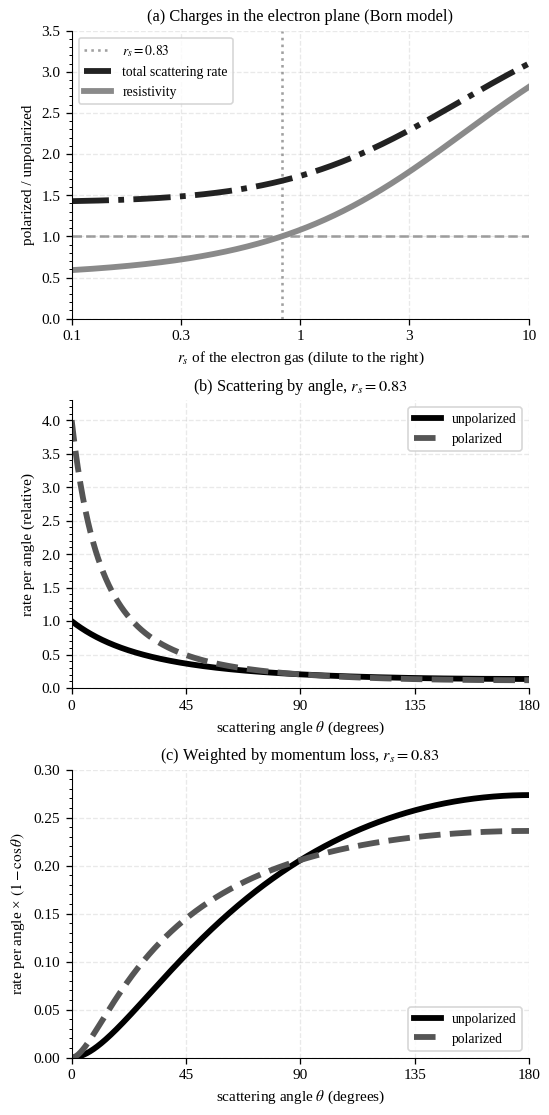

**Prediction: halve or double the electron's effective mass, keeping the density and everything else fixed.** Which spin state then conducts better, the unpolarized or the fully polarized one?

Start at the crossing in panel (c). Left of it the polarized gas loses more momentum to the charged impurities; right of it, the unpolarized gas does. At the present mass the areas under the two curves are equal, so the resistivities are too.

Read off the crossing angle and take $\sin(\theta/2)$. In this model, this sine is proportional to $q_{TF}/2k_F$, the screening wavevector over the Fermi diameter. Density fixes $k_F$, while $q_{TF}$ grows in proportion to the mass, so the sine must scale with the mass.

- **Half the mass:** the sine halves and the crossing moves to about 41°. The unpolarized gas now loses more momentum over most of the angular range. **The polarized gas conducts better.**
- **Double the mass:** the sine would have to be about 1.4, which no angle can supply. The crossing disappears, and the dashed curve lies above the solid one at every angle beyond zero. **The unpolarized gas conducts better.**

Panel (a) gives the size of the effect without being redrawn. Since $r_s$ is proportional to mass, only the dotted line moves. At half the mass it meets the grey curve near 0.8; follow the curve to twice the present $r_s$ for the heavy case.

In panel (b), the intercepts should stay where they are if the unpolarized one is again set to 1. Polarization halves $q_{TF}$ at any mass, which doubles the forward scattering potential and quadruples its rate.

If the aim is few collisions of any kind, the black curve picks the unpolarized gas for both masses. The light polarized gas scatters more often, yet resists less.

These predictions assume Born scattering and linear screening without exchange, which become less secure towards large $r_s$, the heavy-mass side.